Appendix. Thermal constants from pattern-induced temperature ripples in sub-melt laser annealing

1. Problem and data

A model semiconductor wafer carries two test patterns whose density varies periodically along x. During a laser dwell of 0.5 ms, each pattern absorbs a constant mean flux plus a ripple q cos(Kx), where K = 2π/Λ and Λ is the period. The flux is switched on at t = 0, and the surface-temperature ripple is read at the end of the dwell. Amplitude means the coefficient of cos(Kx), which is half the difference between crest and trough.

The following values are made for this exercise and rounded as data are. The standard errors include the rounding.

Pattern 1: period Λ₁ = 1 mm; amplitude A₁ = 29.9 K; standard error 0.2 K.
Pattern 2: period Λ₂ = 0.2 mm; amplitude A₂ = 12.7 K; standard error 0.2 K.

Both patterns have the same absorbed-flux ripple, q = 1000 W/cm², with a relative standard error of 2 %. The errors of A₁, A₂ and q are independent. The periods and the dwell are taken as exact.

Find the thermal conductivity k, the thermal diffusivity D and the heat capacity per volume c = k/D.

2. Model

The wafer is treated as a half-space z ≥ 0 with constant k and c. Light is absorbed at the surface z = 0, there is no heat loss, and the material stays solid. The temperature is uniform before the dwell. Since the equations are linear, the mean flux changes the laterally uniform part of the temperature and leaves the ripple unchanged.

Write the ripple as θ(z,t) cos(Kx). The heat equation and the surface condition become

∂θ/∂t = D(∂²θ/∂z² − K²θ),
−k ∂θ/∂z = q at z = 0, for t > 0,

with θ = 0 at t = 0 and θ → 0 at large depth.

Consider first a heat pulse deposited at the surface with energy per area cos(Kx), in units of one. After a time s its amplitude is

g(z,s) = exp[−z²/(4Ds) − DK²s] / [c√(πDs)].

This function satisfies the heat equation. Its integral over depth, multiplied by c, is exp(−DK²s), which tends to one as s → 0, so the deposited energy is correct. The constant flux is a succession of such pulses, and therefore

θ(0,t) = (q/c) ∫₀ᵗ exp(−DK²s)/√(πDs) ds.

With u = K√(Ds), so that ds = 2u du/(DK²), and with cD = k, this becomes

θ(0,t) = [q/(kK)] erf(K√(Dt)).   (1)

For K√(Dt) → ∞ the amplitude saturates at q/(kK).

3. Inversion

Let t be the dwell, x = K₁√(Dt) and m = Λ₁/Λ₂ = K₂/K₁ = 5. Equation (1) gives

A₁ = q erf(x)/(kK₁),   A₂ = q erf(mx)/(k m K₁).

The ratio of the two contains neither q nor k:

A₁/A₂ = G(x) = m erf(x)/erf(mx).   (2)

To show that (2) has one solution, define the logarithmic slope of the error function,

L(x) = d ln erf(x)/d ln x = 2x exp(−x²)/[√π erf(x)].

Its reciprocal can be written as

1/L(x) = ∫₀¹ exp[x²(1 − w²)] dw.

The integrand grows with x for every w below 1, so L decreases with x. Hence

d ln G/d ln x = L(x) − L(mx) > 0 for m > 1.

G rises from 1 at x → 0 to m at x → ∞, and each ratio between these limits gives one x.

The measured ratio is A₁/A₂ = 2.35, which lies between 1 and m. The root of (2) is x = 0.444. With K₁ = 6.28 mm⁻¹, the constants follow from

D = x²/(K₁²t) = 9.99 mm²/s,
k = q erf(x)/(K₁A₁) = 25.0 W/(m K),
c = k/D = 2.50 J/(cm³ K).

4. How the data errors carry through

Let a₁, a₂ and b be small relative errors of A₁, A₂ and q. Write L₁ = L(x), L₂ = L(mx) and Δ = L₁ − L₂. To first order, equation (2) gives

δx/x = (a₁ − a₂)/Δ.

Since D is proportional to x²,

δD/D = 2(a₁ − a₂)/Δ.

For the conductivity, k = q erf(x)/(K₁A₁) gives

δk/k = b + L₁(a₁ − a₂)/Δ − a₁ = b + (L₂a₁ − L₁a₂)/Δ.

Subtracting the relative error of D from that of k gives

δc/c = b + [−(2 − L₂)a₁ + (2 − L₁)a₂]/Δ.

Let s₁, s₂ and s_q be the relative standard errors of A₁, A₂ and q. Because these errors are independent, the squares add:

(σ_D/D)² = 4(s₁² + s₂²)/Δ²,
(σ_k/k)² = s_q² + (L₂²s₁² + L₁²s₂²)/Δ²,
(σ_c/c)² = s_q² + [(2 − L₂)²s₁² + (2 − L₁)²s₂²]/Δ².

The errors of D and k are correlated, because both contain a₁ and a₂. Their relative covariance is 2(L₂s₁² + L₁s₂²)/Δ², which is positive. The formula for c includes this correlation.

Here s₁ = 0.67 %, s₂ = 1.6 %, L₁ = 0.875, L₂ = 0.0181 and Δ = 0.857. The inferred constants and their standard errors are

D = 10.0 ± 0.4 mm²/s,
k = 25.0 ± 0.6 W/(m K),
c = 2.50 ± 0.08 J/(cm³ K).

The amplitude A₂ contributes more to the variance of D than A₁ does, since s₂ > s₁ and both enter with the same factor. For k, the flux calibration contributes more than the two amplitudes together: 2.0 % against 1.6 %.

5. What the fitted model says about smoothing

Saturation. If the same flux ripple stayed on indefinitely, the model amplitude at period Λ₁ would approach

A∞ = q/(kK₁) = A₁/erf(x).

The second form does not contain q, so the flux calibration error drops out. Its relative error is (−L₂a₁ + L₁a₂)/Δ, and the result is

A∞ = 63.6 ± 1.0 K.

At the end of the dwell the coarse pattern has reached 47.0 % of its saturated amplitude. The fine pattern has reached 99.83 %.

Smoothing by lateral conduction. If the lateral term K²θ is removed from the heat equation, the surface amplitude becomes 2q√(Dt/π)/k. Dividing (1) by this amplitude gives the smoothing factor

S(y) = √π erf(y)/(2y),   y = K√(Dt).

A value of 1 means no lateral smoothing. The two patterns give

S(x) = 0.938 for Λ₁,
S(mx) = 0.398 for Λ₂.

Lateral conduction therefore removes 6.2 % of the ripple at the coarse period and 60 % at the fine period.

The ripple amplitude follows the saturated value q/(kK) at short periods and levels off at the value without lateral conduction at long ones; the two limits cross at Λ = 4√(πDt) = 0.50 mm, between the two test periods. Plotted is equation (1) at the end of the dwell against the period, with both limits, for q = 1000 W/cm², t = 0.5 ms and the fitted k and D. The two measured amplitudes lie on the curve because they were used to fix these constants.

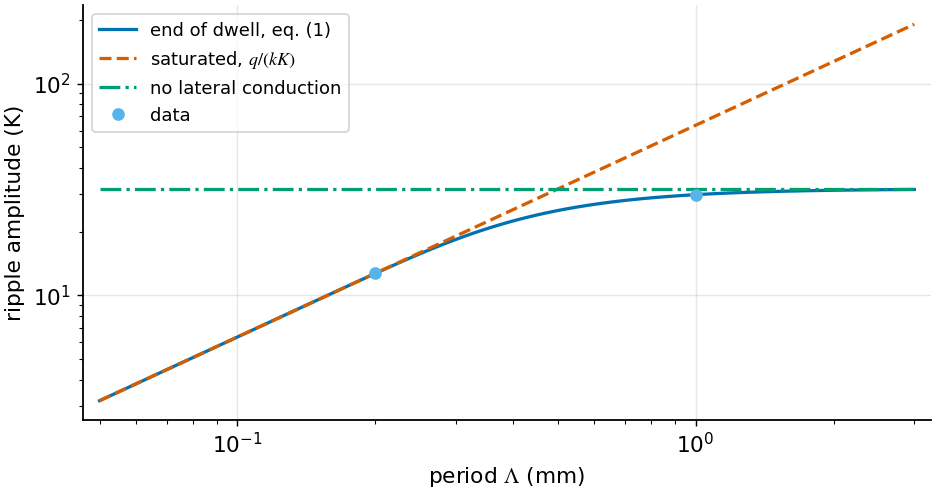

Since d ln S/d ln y = L(y) − 1, the relative error of the coarse factor is −(1 − L₁)(a₁ − a₂)/Δ. Its standard error is

σ_S = S(x)(1 − L₁)√(s₁² + s₂²)/Δ = 0.0023.

These results rest on the half-space model of section 2, and the standard errors on first-order propagation of independent data errors.